Solution key: Regrowth of amorphous Si on Si(111) with a 4° miscut, and the assumption that terraces create no ledges

Problem

An amorphous Si layer, 100 nm thick along the interface normal, recrystallises on a Si(111) substrate with a miscut θ = 4°. In the ledge model, crystal grows only where ledges sweep along {111} terraces at speed u.
(a) Derive the interface speed and find where the absence of nucleation enters.
(b) Allow new ledges to nucleate on the terraces and derive the first correction.
(c) Evaluate the correction for the stated miscut.
(d) State what becomes of the two orientation results: the (001) to (011) rate ratio √2 and the zero rate on exact (111).

Conventions and premises

The x axis lies in the terrace plane, perpendicular to the ledges, and points down the miscut staircase. The z axis is the terrace normal and points into the amorphous layer. Speeds v are measured along the mean interface normal, which makes the angle θ with z. All ledges have height h, belong to one {111} family and move at the same speed u, whatever their spacing.

(a) The ledge model

A staircase of slope tan θ has m = tan θ / h ledges per unit length along x. Each ledge that passes a fixed x raises the crystal there by h. Ledges pass at the rate um, so the crystal rises along z at

w = hum = u tan θ.

Projection on the interface normal gives

v = w cos θ = u sin θ.

The assumption enters in the count of ledges. The miscut fixes the net number, descending minus ascending steps along x. The growth rate depends on the total number, because a ledge of either sign adds a layer as it passes. Setting the total equal to the net number m means that no terrace ever carries an island.

(b) Nucleation allowed

Let new crystal nucleate on the terraces as narrow strips parallel to the ledges, J strips per unit length along x and per unit time. Each strip has two edges: one moves towards +x, the other towards −x, both at speed u. Let p be the density of ledges moving towards +x and q the density of those moving towards −x. The miscut requires

p − q = m.

Two ledges that meet head-on fill the gap between them and vanish. Their closing speed is 2u. With the further premise that ledge positions are uncorrelated, meetings occur at the rate 2upq per unit length. The balance is

dp/dt = dq/dt = J − 2upq,

so in the steady state pq = J/(2u). The total density follows from

(p + q)² = (p − q)² + 4pq = m² + 2J/u.

The interface speed is now

v = hu(p + q) cos θ = √(u² sin² θ + v₁₁₁² cos² θ), with v₁₁₁ = h √(2Ju).

The ledge and nucleation terms add as squares. Expansion to first order in J gives

v ≈ u sin θ (1 + ε), with ε = J/(um²) = Jh² cot² θ / u.

Check by counting. Suppose a strip nucleates a distance s ahead of the ledge that follows it. Its rear edge meets that ledge and both vanish. Its front edge takes over the ledge's role, displaced forward by s. The strip has therefore gained an area hs in the x–z plane. For uncorrelated ledges of density m, the mean of s is

∫₀^∞ s m exp(−ms) ds = 1/m.

The extra rise rate is hJ/m. Divided by hum it gives J/(um²) = ε, in agreement with the expansion.

The count also shows what the premise on ledge positions contributes. In an evenly spaced staircase s is uniformly distributed between 0 and 1/m, with mean 1/(2m). The first strips on such a staircase therefore give a relative correction ε/2.

(c) Size at the stated miscut

The model parameters are assumed: h = 0.3 nm, u = 1 nm/s and J = 0.002 strips per nm per s. The results below belong to this model.

Ledge density from the miscut: m = 0.233 per nm, a mean spacing of 4.29 nm.

Speed without nucleation: u sin θ = 0.06976 nm/s.

First correction: ε = 3.68 %.

Full square-root result: v = 0.07228 nm/s, an increase of 3.62 %.

First strips on an evenly spaced staircase: ε/2 = 1.84 %.

At the steady speeds, the layer regrows in 1434 s without nucleation and in 1384 s with it.

The correction is proportional to J and to cot² θ. A smaller miscut increases it for two reasons: each terrace is wider and collects more strips, and each strip gains more area before it meets the following ledge.

The expansion converges when 2ε < 1, which is the condition v₁₁₁ cos θ < u sin θ. The limiting angle is

θc = arctan(v₁₁₁/u) = 1.09°.

The miscut of 4° lies above it. At θc itself the two terms under the root are equal, and the speed is √2 times the ledge-model value.

The interface speed v is plotted against the miscut θ for the full square-root result, its first-order expansion and the ledge model, with h = 0.3 nm, u = 1 nm/s and J = 0.002 strips per nm per s held fixed. Well above θc the expansion follows the full result closely. Below θc the full result levels off while the ledge model continues towards zero, and the expansion passes through a minimum and then rises as the miscut shrinks.

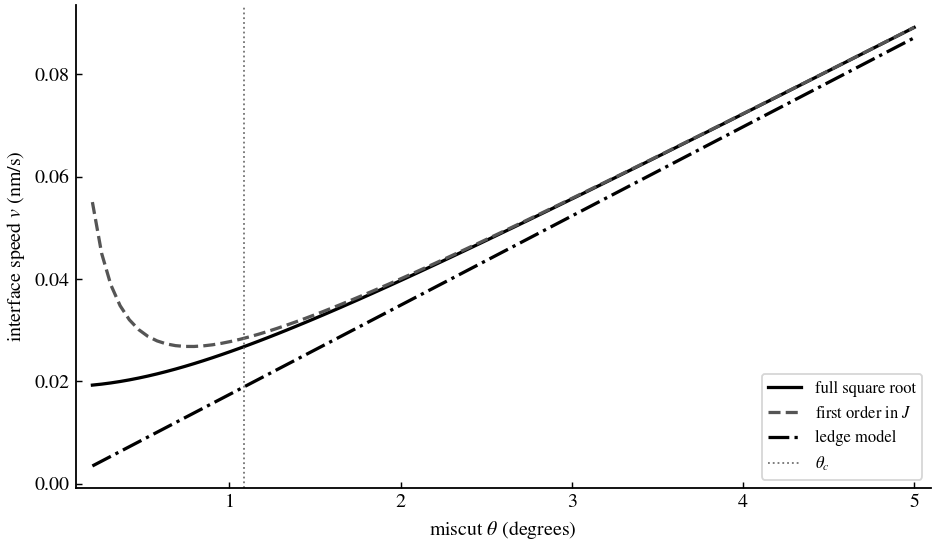

(d) The orientation results

Exact (111). At θ = 0 the ledge model gives zero. With nucleation the speed is v₁₁₁ = 0.0190 nm/s. It varies as √J, so an expansion in whole powers of J about the ledge model cannot produce it.

(001) against (011). The angle to the nearest {111} plane follows from the scalar product of the normals. For (001), cos θ = 1/√3 and sin θ = √(2/3). For (011), cos θ = √(2/3) and sin θ = 1/√3. Without nucleation the ratio of the speeds is √2.

Let the premises of part (b), with the same h, u and J, hold at these tilts too. With r = v₁₁₁/u the ratio becomes

v(001)/v(011) = √[(2 + r²)/(1 + 2r²)] ≈ √2 (1 − 3r²/4).

For the assumed parameters this is 1.41383, against 1.41421 without nucleation. The relative reduction is 0.027 %, smaller than the correction at the 4° miscut because cot² θ is 1/2 for (001) and 2 for (011), against 205 at the miscut.

Final answer

Dropping the assumption that terraces create no ledges changes u sin θ to u sin θ (1 + Jh² cot² θ / u) at first order, for uncorrelated ledges. In the model of the 4° miscut the first-order correction is 3.68 %, and the full square-root result raises the regrowth speed by 3.62 %.